Dear colleague,

An exchange-only optimized effective potential (OEP) computed in a finite orbital basis can return the Hartree–Fock (HF) energy itself, and that energy can then leave the potential undetermined. I will derive the conditions for this collapse, prove that no spherical local potential reproduces the HF determinant of two doubly occupied s orbitals in a complete basis, and take you through a beryllium atom described by three Gaussians.

1. Premises

I use Hartree atomic units, a nonrelativistic Hamiltonian with fixed nuclei, and real orbitals. The state is a closed-shell determinant of n doubly occupied orthonormal orbitals. Except in section 7, these are drawn from a space of finite dimension M > n, spanned by smooth, rapidly decaying functions χₖ. Operators stand for their matrices in an orthonormal basis of this space, and traces are taken in it.

The determinant is specified by the projector P onto its occupied orbitals, whose kernel is P(r,r′) = Σᵢ φᵢ(r)φᵢ(r′). The Hartree potential and the Fock exchange operator belonging to P are

v_H[P](r) = 2 ∫ P(r′,r′)/|r − r′| d³r′,

(K[P]f)(r) = −∫ P(r,r′) f(r′)/|r − r′| d³r′.

The factor 2 counts the spins, and I include the minus sign in K. With h the kinetic energy plus the nuclear attraction, and G[P] = v_H[P] + K[P], the electronic energy of the determinant is

E(P) = 2 tr(Ph) + tr(P G[P]).   (1)

The HF energy E_HF is the minimum of (1) over all projectors of rank n. It exists because these form a compact set on which E is continuous. Let P* be a minimizer. From now on v_H and K without an argument belong to P*. The labels i and j denote occupied orbitals, and a denotes the M − n virtual orbitals that complete them to an orthonormal basis.

For the OEP I take a second basis, the potential basis. It consists of T real, bounded, linearly independent functions gₜ(r) that vanish at infinity, so that no combination of them is a nonzero constant. A coefficient vector b defines the one-electron Hamiltonian

H(b) = h + v_H + u,   u(r) = Σₜ bₜ gₜ(r).   (2)

Here v_H is a fixed reference potential, and u is local: it acts by multiplication. When the occupied orbitals of H(b) reproduce P*, v_H is their own Hartree potential and u is their exchange potential.

I call b admissible if the nth eigenvalue of H(b), counted from below, lies strictly below the next one. The n lowest eigenvectors then define a projector P(b). The energy E_OEP is the infimum of E(P(b)) over admissible b. Both methods thus use the energy expression (1), and they differ in the set of determinants offered to it.

2. A lower bound and the Hartree–Fock conditions

Every P(b) is a projector of rank n and is therefore among the competitors in the HF minimization. It follows that

E_OEP ≥ E_HF,   (3)

and an admissible b reaches E_HF if and only if P(b) is an HF minimizer.

To characterize a minimizer, change P by a symmetric matrix δ. The map G is linear, and the symmetry of the Coulomb kernel gives tr(P G[δ]) = tr(δ G[P]). With the Fock matrix F = h + G[P], equation (1) becomes

E(P + δ) − E(P) = 2 tr(Fδ) + tr(δ G[δ]).   (4)

Replace one occupied orbital φᵢ by φᵢ cos θ + φₐ sin θ. To first order, δ = θ(|i⟩⟨a| + |a⟩⟨i|), so dE/dθ = 4⟨i|F|a⟩ at θ = 0. At a minimum all these derivatives vanish, and F has no elements between occupied and virtual orbitals. I choose the orbitals to diagonalize the two remaining blocks. Their eigenvalues are εᵢ and εₐ, and Γ denotes the lowest virtual eigenvalue minus the highest occupied one.

The conditions ⟨i|F|a⟩ = 0 establish stationarity. For the example you will also need a test that a stationary P is the global minimum. Let P′ be any other projector of rank n, and put δ = P′ − P. In the orbitals of P, the diagonal elements of P′ lie between 0 and 1 and add up to n. Hence the number q = Σₐ P′ₐₐ also equals Σᵢ (1 − P′ᵢᵢ), and

tr δ² = 2n − 2 Σᵢ P′ᵢᵢ = 2q,

tr(Fδ) = Σₐ εₐ P′ₐₐ − Σᵢ εᵢ (1 − P′ᵢᵢ) ≥ Γq.

The Hartree part of tr(δ G[δ]) is a Coulomb self-energy and is not negative. The exchange part is −∬ δ(r,r′)²/|r − r′| d³r d³r′. By the Rayleigh principle it is at least −κ tr δ², where κ is the largest eigenvalue of 1/|r − r′| in the space of two-particle functions χₖ(r)χₗ(r′). Inserting these bounds in (4) gives

E(P′) − E(P) ≥ (Γ − κ) tr δ².   (5)

A stationary solution with Γ > κ is therefore the unique global minimizer.

3. When a local potential reproduces the Hartree–Fock determinant

At P* the Fock matrix is F = h + v_H + K, so (2) can be written as H(b) = F + u − K. Since ⟨i|F|a⟩ = 0, the occupied–virtual elements of H(b) in the HF orbitals are ⟨i|u|a⟩ − ⟨i|K|a⟩.

If P(b) = P*, the HF occupied space is spanned by eigenvectors of H(b), and these elements must vanish. Expanding u gives the matching equations

Ab = y,   A(ia,t) = ∫ φᵢ φₐ gₜ d³r,   y(ia) = ⟨i|K|a⟩.   (6)

There is one equation for each pair ia, so they number L = n(M − n). They are linear in the T unknowns, because the orbitals in them are the fixed HF orbitals.

Conversely, suppose (6) holds. Then H(b) is block diagonal, and its eigenvectors can be chosen to lie either in the HF occupied space or in the HF virtual space. Let e_occ be the largest eigenvalue of the occupied block and e_vir the smallest eigenvalue of the virtual block. The n lowest levels are separated from the rest and all belong to the occupied block if and only if

e_occ < e_vir.   (7)

The eigenvectors of that block may differ from the HF orbitals by an orthogonal transformation, which leaves the projector unchanged. Thus b is admissible with P(b) = P* if and only if both (6) and (7) hold. The potential has to imitate the nonlocal operator K in L matrix elements and keep the levels in order.

4. Solving the matching equations

A local potential enters (6) through its integrals against the products φᵢφₐ. I make two assumptions about them.

(A) The L products φᵢφₐ are linearly independent functions.

(B) The potential basis resolves them: no nonzero function in their span is orthogonal to every gₜ.

Suppose a combination of the rows of A, with coefficients c(ia), vanishes. Then the function f = Σ c(ia) φᵢφₐ is orthogonal to every gₜ. By (B), f is zero, and by (A), every c(ia) is zero. The rows are therefore independent, and A has rank L. This requires T ≥ L, and it makes (6) solvable for any right-hand side, in particular for the exchange elements y.

Whenever (A) holds, you can satisfy (B) by taking the products themselves as the potential basis. The matrix A is then their Gram matrix. Its quadratic form is ∫ f² d³r, which is positive for nonzero coefficients, so it is invertible.

If (A) fails, there is a relation Σ c(ia) φᵢφₐ = 0 with nonzero coefficients. Multiplying it by any local u and integrating gives Σ c(ia) ⟨i|u|a⟩ = 0. Matching then demands Σ c(ia) ⟨i|K|a⟩ = 0, a condition on the exchange operator that no enlargement of the potential basis can remove.

5. The collapse

Equations (6) contain no element of the two diagonal blocks, so the ordering needs a premise of its own.

(C) At least one solution of (6) satisfies (7).

For that solution P(b) = P*, and hence E_OEP ≤ E(P*) = E_HF. Together with (3), this proves that under (A), (B) and (C)

E_OEP = E_HF.   (8)

The determinant is the HF determinant, so its density and all its other expectation values are the HF ones as well.

A stronger form of (A) and (B) implies (C). Suppose that all M(M + 1)/2 products of two orbitals, including the occupied–occupied and virtual–virtual ones, are linearly independent and are resolved by the potential basis. The rank argument of section 4, applied to this larger set, shows that every real symmetric M × M matrix is the matrix of some u. Choose the matrix K + Δ(1 − P*), with Δ a real number. Then

H(b) = F + Δ(1 − P*).

The occupied levels are the εᵢ, the virtual levels are εₐ + Δ, and (7) holds for every Δ > −Γ. The energy is E_HF for all these choices, while the gap Γ + Δ takes any positive value you wish.

The independence of all products can be checked on the functions χₖ, because an invertible change of orbital basis induces an invertible change of the products. For s Gaussians exp(−ζₖr²) on one centre, the products are Gaussians with exponents ζₖ + ζₗ. Exponentials of r² with different rates are linearly independent. Every such orbital basis whose sums ζₖ + ζₗ, with k ≤ l, are distinct therefore collapses for a suitable potential basis.

6. The freedom left in the potential

Keep (A), (B) and (C). If T = L, the matrix A is square and invertible, and a single potential in the basis reproduces P*. If T > L, the rank–nullity theorem gives A a null space of dimension T − L. Take a nonzero vector z in it and form

η(r) = Σₜ zₜ gₜ(r).

This function is neither zero nor constant, by the premises on the gₜ. Since Az = 0, all elements ⟨i|η|a⟩ vanish, and u + τη satisfies (6) for every real τ.

Start from a solution that obeys (7). By Weyl's inequality for symmetric matrices, adding τη moves each eigenvalue of either block by at most |τ| sup|η|. The ordering therefore survives at least as long as

|τ| < (e_vir − e_occ)/(2 sup|η|).

For T > L the minimizing potentials thus include a continuous family of dimension T − L. All its members give the same determinant and the same energy. The diagonal blocks of η are not constrained by Az = 0, so the members can have different levels.

7. The complete basis

Now let the orbital space be complete, allow any local u, and assume that the HF minimum is attained.

For a two-electron singlet there is one occupied orbital φ, and the definitions in section 1 give Kφ = −½v_H φ. With u = −½v_H we have Hφ = Fφ, so φ is an eigenfunction of H. Replacing φ by |φ| leaves (1) unchanged, so the minimizer can be taken nonnegative. By the Perron–Frobenius theorem for Schrödinger operators with Coulomb potentials, a nonnegative eigenfunction is the nondegenerate ground state. Hence E_OEP = E_HF in this case too.

For four electrons in two s orbitals around one nucleus, the outcome is different. Let the orbital space be complete among s functions, let u be spherical, and take the HF orbitals φ₁ and φ₂ to be bounded. Define

wᵢⱼ(r) = ∫ φᵢ(r′)φⱼ(r′)/|r − r′| d³r′,

so that Kφᵢ = −Σⱼ wᵢⱼ φⱼ. The radial HF equations and the Poisson equations for the wᵢⱼ form a system of ordinary differential equations that is analytic for r > 0. The orbitals are therefore analytic there.

Suppose some u reproduces the HF determinant. Both H and F map the occupied space into itself, and so does their difference u − K. Thus (u − K)φᵢ = Σⱼ λᵢⱼ φⱼ, with constants λᵢⱼ that are symmetric because u − K is. Completeness makes these equations between functions:

(u + w₁₁ − λ₁₁) φ₁ + (w₁₂ − λ₁₂) φ₂ = 0,

(w₁₂ − λ₁₂) φ₁ + (u + w₂₂ − λ₂₂) φ₂ = 0.

Multiply the first by φ₂ and the second by φ₁, and subtract. The potential drops out and leaves

φ₁φ₂ X − (φ₁² − φ₂²) Y = 0,   (9)

where X = w₁₁ − w₂₂ − λ₁₁ + λ₂₂ and Y = w₁₂ − λ₁₂. Poisson's equation gives

∇²X = −4π(φ₁² − φ₂²),   ∇²Y = −4π φ₁φ₂.

Equation (9) therefore says X∇²Y − Y∇²X = 0. For spherical functions this is

d/dr [r² (X dY/dr − Y dX/dr)] = 0.

The bracket is a constant. Bounded orbitals make X, Y and their derivatives bounded at the origin, so the constant is zero.

The function Y cannot vanish everywhere: φ₁φ₂ would then vanish, and by analyticity so would one of the orbitals. On an interval where Y ≠ 0, the vanishing bracket gives d(X/Y)/dr = 0, so X = cY with a constant c. Applying ∇² yields φ₁² − φ₂² = cφ₁φ₂, which factorizes as

(φ₁ − t₊φ₂)(φ₁ − t₋φ₂) = 0,   t± = [c ± √(c² + 4)]/2.

By analyticity one factor vanishes for all r > 0. The two orbitals are then proportional, which contradicts their orthonormality.

No local potential therefore reproduces an HF minimizer built from two s orbitals in the complete basis. If the OEP infimum is attained as well, its determinant is not an HF minimizer, and for this four-electron system

E_OEP > E_HF.   (10)

You can see directly which premise of the collapse has been lost. Choose a nonzero, smooth radial function f of bounded support that is orthogonal to φ₁², φ₁φ₂ and φ₂². Then fφ₁ and fφ₂ are orthogonal to both occupied orbitals, so they belong to the complete virtual space. The identity φ₁(fφ₂) − φ₂(fφ₁) = 0 is a linear relation among occupied–virtual products, and (A) fails.

8. Beryllium in three s Gaussians

Take nuclear charge Z = 4 and n = 2. The model orbital basis consists of M = 3 normalized functions

χₖ = (2ζₖ/π)^(3/4) exp(−ζₖr²),

with assumed exponents ζ₁ = 20, ζ₂ = 3 and ζ₃ = 0.1 bohr⁻². The potential basis consists of T = 3 functions gₜ = exp(−γₜr²), with assumed exponents γ₁ = 10, γ₂ = 1 and γ₃ = 0.1 bohr⁻². All results below belong to this model, and energies and potentials are in hartree.

With σₖₗ = ζₖ + ζₗ, the Gaussian integrals for the overlap, the one-electron Hamiltonian, the potential basis and the Coulomb repulsion between the products χₖχₗ and χₘχₚ are

Sₖₗ = [2√(ζₖζₗ)/σₖₗ]^(3/2),

hₖₗ = Sₖₗ [3ζₖζₗ/σₖₗ − 2Z√(σₖₗ/π)],

⟨χₖ|gₜ|χₗ⟩ = Sₖₗ [σₖₗ/(σₖₗ + γₜ)]^(3/2),

(kl|mp) = 2 Sₖₗ Sₘₚ √[σₖₗσₘₚ/(π(σₖₗ + σₘₚ))].

The χₖ are not orthogonal, so I solve the eigenvalue problems with S as the metric. Starting from the eigenvectors of h and rebuilding F from its two lowest eigenvectors until it is self-consistent, I obtain these levels and coefficients of χ₁, χ₂, χ₃:

φ₁: ε₁ = -4.4678, coefficients (0.2547, 0.8216, 0.0657)

φ₂: ε₂ = -0.2956, coefficients (-0.0492, -0.2265, 1.0179)

φ₃: ε₃ = 18.3850, coefficients (1.1754, -0.8861, 0.1101)

The gap Γ = 18.68 exceeds κ = 5.21. By (5), this solution is the unique global minimizer in the basis, and (1) gives

E_HF = -14.100738.

There is one virtual orbital, φ₃, so L = 2. The two rows of the matching equations (6) are

product φ₁φ₃: row of A = (0.28889, 0.10466, 0.01041), y = -0.63939

product φ₂φ₃: row of A = (-0.05472, -0.07386, -0.04637), y = 0.11891

The first two columns have the nonzero determinant −0.0156. The rank is therefore 2, which establishes (A) and (B). Since T − L = 1, the solutions form a line, on which I use b₃ as the coordinate:

(b₁, b₂) = (-2.2280, 0.0406) + b₃ (0.2616, -0.8215).

For each potential I now diagonalize H(b), fill its two lowest levels and evaluate (1). The choice u = 0, which is off this line, gives an energy 0.0421 above E_HF. Three points on the line give the following, with u(0) = b₁ + b₂ + b₃ the value of the potential at the nucleus:

b₃ = 0: u(0) = -2.187, e_occ = 0.069, e_vir = 17.939, E = -14.100738

b₃ = −10: u(0) = -6.588, e_occ = -4.763, e_vir = 13.904, E = -14.100738

b₃ = 500: u(0) = 217.846, e_occ = 244.982, e_vir = 219.693, E = 25.260295

The third potential matches both exchange elements but violates (7). Filling its two lowest levels occupies φ₃, and the energy lies 39.36 above E_HF. Matching alone thus does not suffice.

The first two potentials satisfy (7), so (C) holds, and both return the HF determinant and the energy E_HF, as (8) requires. Yet they differ by 4.40 at the nucleus and by 4.83 in the highest occupied level, and their gaps are 17.87 and 18.67. In this basis, minimizing the energy gives you the Hartree–Fock determinant and fixes neither the exchange potential, nor its highest occupied level, nor its gap.

A deep outer well opens in u(r) as b₃ goes from 0 to −10, where the potential with b₃ = 0 is almost zero. The figure shows these two potentials and the one midway between them, b₃ = −5, against a logarithmic radius, with both bases held fixed and b₁ and b₂ taken from the line of solutions. Different as they look, all three give the same determinant and the same energy, E_HF = -14.100738 hartree.

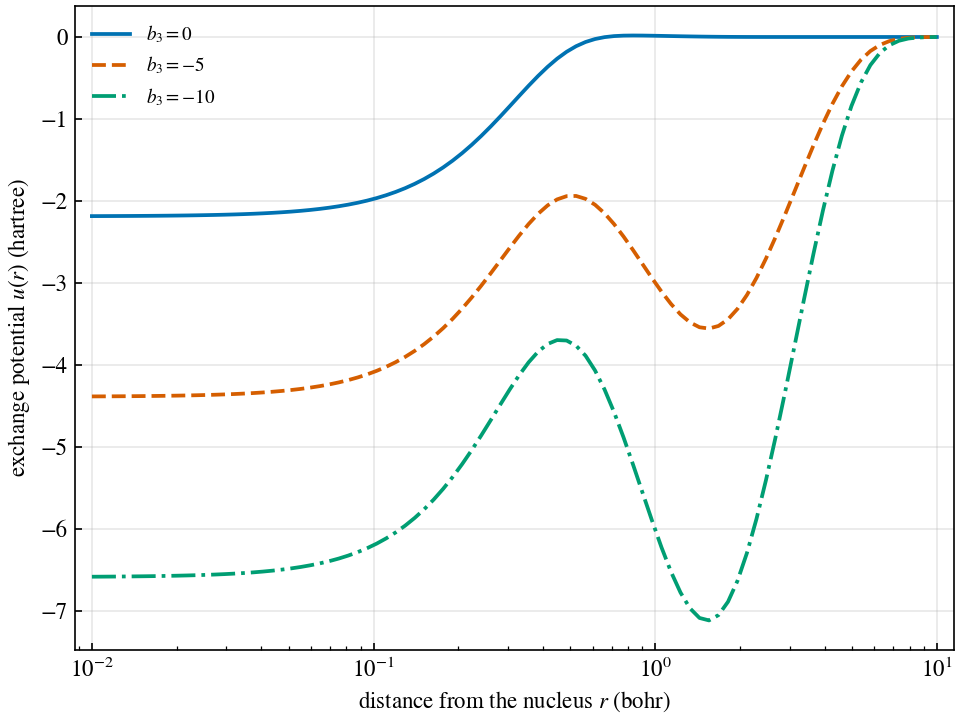

